# How many atoms does a Monte Carlo estimate of via bottom coverage need?

A Monte Carlo run sends $N$ atoms into a via and counts the $K$ atoms that land on the bottom. For a cylindrical via of aspect ratio $\alpha$, cosine flux and unit sticking, a relative standard error $\varepsilon$ of the bottom coverage requires

$$N=\frac{2\alpha\left(\alpha+\sqrt{1+\alpha^2}\right)}{\varepsilon^2},\qquad N\simeq\frac{4\alpha^2}{\varepsilon^2}\ \text{ for } \alpha\gg 1 .$$

The derivation has two parts. Counting statistics give the error in terms of the probability $p$ that an entering atom reaches the bottom. Geometry then gives $p$ in terms of $\alpha$.

## 1. Premises and conventions

1. The via is a straight circular cylinder of radius $R$ and depth $H$, with a flat bottom. Its aspect ratio is depth over diameter, $\alpha=H/(2R)$.
2. The mouth lies in the plane of a flat field surface. Flux is uniform over this plane.
3. Directions follow the cosine law. With $\theta$ measured from the via axis, the probability per unit solid angle for an atom crossing the mouth is $\cos\theta/\pi$ over the downward hemisphere. Direction and entry point are independent.
4. Atoms fly in straight lines without collisions inside the via, and stick where they first touch a surface.
5. The geometry stays fixed while atoms are counted, so the result describes coverage at the start of deposition. The atoms are statistically independent.
6. Each deposited atom adds the same film volume $\Omega$ on the bottom and on the field.

Bottom coverage $C$ means the expected film thickness averaged over the bottom, divided by the expected film thickness on the field after the same time. The symbol $\varepsilon$ means one standard deviation of the coverage estimate divided by the true coverage.

## 2. Why coverage equals a probability

Let $N$ atoms cross the mouth, whose area is $\pi R^2$. Since the flux is uniform over the mouth plane, the field receives the same number of atoms per unit area. With unit sticking they all stay there, so the reference field thickness is

$$h_{\text{field}}=\frac{N\Omega}{\pi R^2}.$$

The bottom also has area $\pi R^2$. If $K$ atoms land on it, its average thickness is

$$h_{\text{bottom}}=\frac{K\Omega}{\pi R^2}.$$

The ratio of the two is the Monte Carlo estimate of coverage:

$$\hat C=\frac{h_{\text{bottom}}}{h_{\text{field}}}=\frac{K}{N}.$$

The atomic volume and the mouth area have cancelled. Each entering atom reaches the bottom with probability $p$, so the expected value of $K$ is $Np$ and the true coverage is $C=p$.

## 3. The statistical error

Give atom $i$ an indicator $X_i$, equal to 1 if the atom reaches the bottom and 0 if it does not. Then $K=\sum_i X_i$. The mean of one indicator is

$$\langle X_i\rangle=1\cdot p+0\cdot(1-p)=p.$$

Since $0^2=0$ and $1^2=1$, we have $X_i^2=X_i$, and the variance is

$$\operatorname{Var}X_i=\langle X_i^2\rangle-\langle X_i\rangle^2=p-p^2=p(1-p).$$

Variances of independent variables add, so $\operatorname{Var}K=Np(1-p)$. Dividing $K$ by the fixed number $N$ divides its variance by $N^2$:

$$\operatorname{Var}\hat C=\frac{p(1-p)}{N}.$$

The relative standard error is the square root of this variance divided by the mean $p$:

$$\varepsilon=\frac{1}{p}\sqrt{\frac{p(1-p)}{N}}=\sqrt{\frac{1-p}{Np}} .$$

Squaring and solving for $N$ gives

$$N=\frac{1-p}{p\,\varepsilon^2}. \tag{1}$$

When this value is not an integer, the next larger integer meets the target.

Equation (1) also fixes the expected number of successful atoms:

$$\langle K\rangle=Np=\frac{1-p}{\varepsilon^2}<\frac{1}{\varepsilon^2}.$$

As $p$ falls towards zero, this count approaches $1/\varepsilon^2$. A deep via therefore needs many entering atoms because it takes many of them to supply this number of hits.

The standard error can be turned into a probability statement. Chebyshev's inequality, which holds for any variable of finite variance, gives for $k>1$

$$P\left(\left|\frac{\hat C-C}{C}\right|<k\varepsilon\right)\ge 1-\frac{1}{k^2}.$$

Thus $\varepsilon$ is a measure of spread, and an individual run can miss the true coverage by more than $\varepsilon$.

## 4. From flight direction to sideways displacement

The next task is to find $p$. Consider an atom that enters at a point $\mathbf r_0$ of the mouth with polar angle $\theta$. If no wall stopped it, it would reach depth $H$ after a sideways displacement of length

$$s=H\tan\theta .$$

Project the mouth and the bottom onto one plane. Both become the same disk $D$ of radius $R$. There are two cases.

- **The displaced point lies in $D$.** The entry point and end point both belong to the closed cylinder. A cylinder is convex, so the straight path between them stays inside it. The atom reaches the bottom.
- **The displaced point lies outside $D$.** The path has crossed the side wall before reaching depth $H$. With unit sticking, the atom stays there.

The question is therefore how often a uniformly chosen point of a disk remains in the disk after a displacement $s$.

The starting points that succeed fill the overlap of two disks of radius $R$ whose centres are a distance $s$ apart. For $s<2R$, this overlap is a lens. The common chord lies halfway between the centres and cuts the lens into two equal circular segments. Each segment extends from distance $s/2$ to distance $R$ from the centre of its circle. At distance $y$ its width is $2\sqrt{R^2-y^2}$, so the lens has area

$$S_{\text{lens}}=2\int_{s/2}^{R}2\sqrt{R^2-y^2}\,dy .$$

Define the scaled displacement

$$u=\frac{s}{2R}=\frac{H}{2R}\tan\theta=\alpha\tan\theta .$$

Substitute $y=Rx$ and divide by the disk area $\pi R^2$. The success probability at a given displacement is

$$O(u)=\frac{4}{\pi}\int_u^1\sqrt{1-x^2}\,dx,\qquad 0\le u\le1, \tag{2}$$

and $O(u)=0$ for $u>1$, where the disks do not overlap. At $u=0$ the integral is a quarter of the unit disk's area, $\pi/4$, so $O(0)=1$. An atom travelling parallel to the axis reaches the bottom.

## 5. Averaging over the cosine flux

The solid-angle element is $\sin\theta\,d\theta\,d\varphi$. The lens area does not depend on the azimuth $\varphi$, so integrate the direction density over $\varphi$ from 0 to $2\pi$. The density in $\theta$ is

$$2\pi\sin\theta\,\frac{\cos\theta}{\pi}=2\sin\theta\cos\theta .$$

The probability that the polar angle is below some value $\theta_x$ is then

$$\int_0^{\theta_x}2\sin\theta\cos\theta\,d\theta=\sin^2\theta_x .$$

The scaled displacement is below $x$ when $\tan\theta<x/\alpha$. Setting $\tan\theta_x=x/\alpha$ and using $\sin^2\theta_x=\tan^2\theta_x/(1+\tan^2\theta_x)$, we find

$$P(u<x)=\frac{x^2}{\alpha^2+x^2}. \tag{3}$$

The probability $p$ is the average of $O(u)$ over the flux. In equation (2), a given $x$ between 0 and 1 contributes when $u<x$. The integrand is non-negative, so the average and the integral may be interchanged by Tonelli's theorem. The average of the condition $u<x$ is its probability, equation (3). Hence

$$p=\frac{4}{\pi}\int_0^1\sqrt{1-x^2}\,\frac{x^2}{\alpha^2+x^2}\,dx. \tag{4}$$

This integral has a simple closed form.

## 6. Evaluating the integral

Write the fraction in equation (4) as

$$\frac{x^2}{\alpha^2+x^2}=1-\frac{\alpha^2}{\alpha^2+x^2}.$$

The first term contributes $O(0)=1$. Therefore

$$p=1-\frac{4\alpha^2}{\pi}J,\qquad J=\int_0^1\frac{\sqrt{1-x^2}}{\alpha^2+x^2}\,dx. \tag{5}$$

Substitute $x=\sin\phi$. Then $dx=\cos\phi\,d\phi$, and

$$J=\int_0^{\pi/2}\frac{\cos^2\phi}{\alpha^2+\sin^2\phi}\,d\phi .$$

The numerator can be written as $\cos^2\phi=(1+\alpha^2)-(\alpha^2+\sin^2\phi)$. The second bracket cancels the denominator, leaving

$$J=(1+\alpha^2)\int_0^{\pi/2}\frac{d\phi}{\alpha^2+\sin^2\phi}-\frac{\pi}{2}.$$

For the remaining integral, set $t=\tan\phi$. Then $d\phi=dt/(1+t^2)$ and $\sin^2\phi=t^2/(1+t^2)$, so

$$\int_0^{\pi/2}\frac{d\phi}{\alpha^2+\sin^2\phi}
=\int_0^\infty\frac{dt}{\alpha^2+(1+\alpha^2)t^2}
=\frac{\pi}{2\alpha\sqrt{1+\alpha^2}} .$$

The last step is the standard arctangent integral for $\alpha>0$. It follows that

$$J=\frac{\pi}{2}\left(\frac{\sqrt{1+\alpha^2}}{\alpha}-1\right).$$

Insert this in equation (5):

$$p=1-2\alpha\sqrt{1+\alpha^2}+2\alpha^2 .$$

Since $(\sqrt{1+\alpha^2}-\alpha)^2=1+2\alpha^2-2\alpha\sqrt{1+\alpha^2}$, the result is a perfect square:

$$\boxed{p=\left(\sqrt{1+\alpha^2}-\alpha\right)^2} \tag{6}$$

As $\alpha\to0$, $p\to1$: a via of vanishing depth catches every entering atom on its bottom.

## 7. The particle number

Multiply $\sqrt{1+\alpha^2}-\alpha$ by $\sqrt{1+\alpha^2}+\alpha$. The product is $(1+\alpha^2)-\alpha^2=1$. The reciprocal of equation (6) is therefore

$$\frac1p=\left(\sqrt{1+\alpha^2}+\alpha\right)^2=1+2\alpha^2+2\alpha\sqrt{1+\alpha^2}.$$

Equation (1) contains $(1-p)/p=1/p-1$. Subtracting 1 and dividing by $\varepsilon^2$ gives

$$\boxed{N=\frac{2\alpha\left(\alpha+\sqrt{1+\alpha^2}\right)}{\varepsilon^2}} \tag{7}$$

To obtain the deep-via rule with a bound on its error, compare the square root with simpler quantities. For $\alpha>0$,

$$\alpha^2<\alpha\sqrt{1+\alpha^2}<\alpha^2+\tfrac12 .$$

The left inequality follows from $\sqrt{1+\alpha^2}>\alpha$. The right one follows by squaring: the middle term gives $\alpha^4+\alpha^2$, while the right-hand term gives $\alpha^4+\alpha^2+\tfrac14$. Double these inequalities and add $2\alpha^2$:

$$4\alpha^2<N\varepsilon^2<4\alpha^2+1. \tag{8}$$

Thus $4\alpha^2/\varepsilon^2$ lies below the required number, by less than $1/\varepsilon^2$. Relative to the rule itself, the shortfall is less than $1/(4\alpha^2)$. This fraction tends to zero as $\alpha$ grows, which proves

$$N\simeq\frac{4\alpha^2}{\varepsilon^2}\qquad(\alpha\gg1).$$

The numerical prefactor belongs to the definition of $\alpha$ as depth over diameter. In terms of depth over radius, the same rule reads $N\simeq(H/R)^2/\varepsilon^2$.

The deep-via rule runs below the full result and merges with it as $\alpha$ grows. Both curves show the scaled number $N\varepsilon^2$ against the aspect ratio on logarithmic axes, so they hold for any error target. Towards shallow vias they separate, and there the rule asks for far too few atoms.

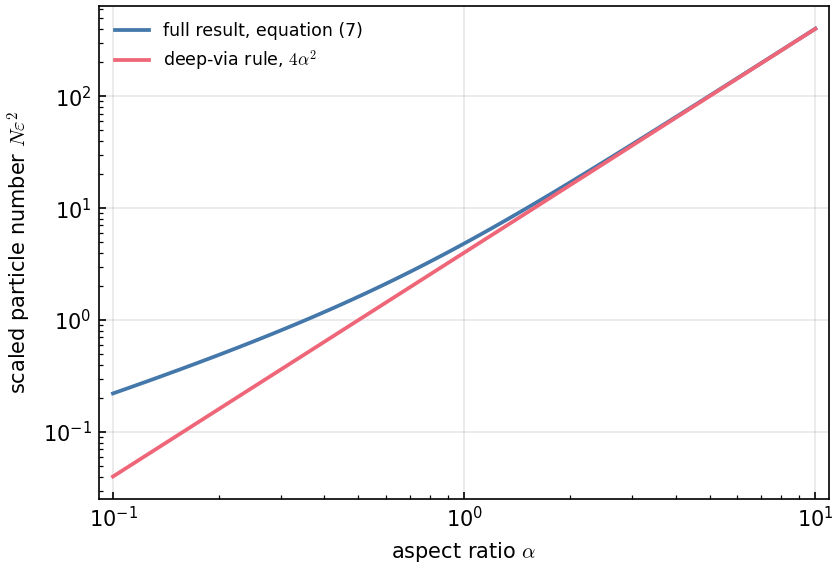

## 8. Planning consequences

### Changing the via or the error target

At fixed $\alpha$, equation (7) gives $N\propto\varepsilon^{-2}$, so halving the error takes four times as many atoms. The effect of aspect ratio follows from the logarithmic derivative at fixed $\varepsilon$:

$$\frac{d\ln N}{d\ln\alpha}=1+\frac{\alpha}{\sqrt{1+\alpha^2}} .$$

The first term comes from the factor $\alpha$ in equation (7). The second comes from the bracket, because

$$\frac{d}{d\alpha}\ln\left(\alpha+\sqrt{1+\alpha^2}\right)=\frac{1}{\sqrt{1+\alpha^2}} .$$

The local exponent rises from one for shallow vias towards two for deep ones. In the deep limit, doubling the aspect ratio quadruples the particle number.

### Counting launched atoms instead of entering atoms

Suppose a simulation launches atoms uniformly over a surface cell of area $S$ that contains one via. The launch plane is the mouth plane, and the directions follow the same cosine law. A launched atom enters the via with probability

$$f=\frac{\pi R^2}{S}$$

and reaches the bottom with probability $fp$. For a fixed launched number $N_L$, the estimate $\hat C=K/(N_Lf)$ has mean $p$. The argument of Section 3 applies with $fp$ in place of $p$, because dividing by the known constant $f$ leaves the relative error unchanged. Thus

$$N_L=\frac{1-fp}{fp\,\varepsilon^2}. \tag{9}$$

The number $N$ in equation (7) refers to atoms that have crossed the mouth. Using it as the number launched over a larger cell would give too few hits for the stated error.

### Resolving a profile across the bottom

Now divide the bottom into $M$ zones and require relative error $\varepsilon$ or better in each zone. Let an entering atom reach zone $j$ with probability $p_j$. These probabilities add up to $p$, so the smallest of them cannot exceed $p/M$. Equation (1), applied to that zone, gives the lower bound

$$N_{\text{zones}}\ge\frac{1}{\varepsilon^2}\left(\frac{M}{p}-1\right). \tag{10}$$

Because $M/p-1\ge M(1/p-1)$, a profile with $M$ zones needs at least $M$ times the number for the average coverage.

## 9. Numerical illustration: copper in a through-silicon via

Take copper atoms entering a cylindrical through-silicon via with $\alpha=$ 10, and require a relative standard error of 2 percent. Cosine flux and unit sticking are assumptions of this model.

**Bottom coverage.** Equation (6) gives $p=$ 0.002488, or 0.249 percent of the field thickness.

**Entering atoms.** Equation (7) gives $N=$ 1.0025 × 10⁶. The deep-via rule gives 1.0000 × 10⁶. With the number from the rule, the relative standard error would be 2.0025 percent.

**Expected hits.** Of the atoms required by equation (7), an average of 2494 reach the bottom. The remaining atoms stick to the side wall.

**Launched atoms.** Assume a square surface cell whose side is 2 via diameters. The ratio of mouth area to cell area is then $f=$ 0.196. Equation (9) requires $N_L=$ 5.116 × 10⁶ launched atoms.

**Bottom profile.** For 5 zones, each with the same error target, equation (10) requires at least 5.022 × 10⁶ entering atoms.

For the average bottom coverage, the budget is therefore 1.0025 × 10⁶ atoms through the mouth, with the launched number increased according to the cell area.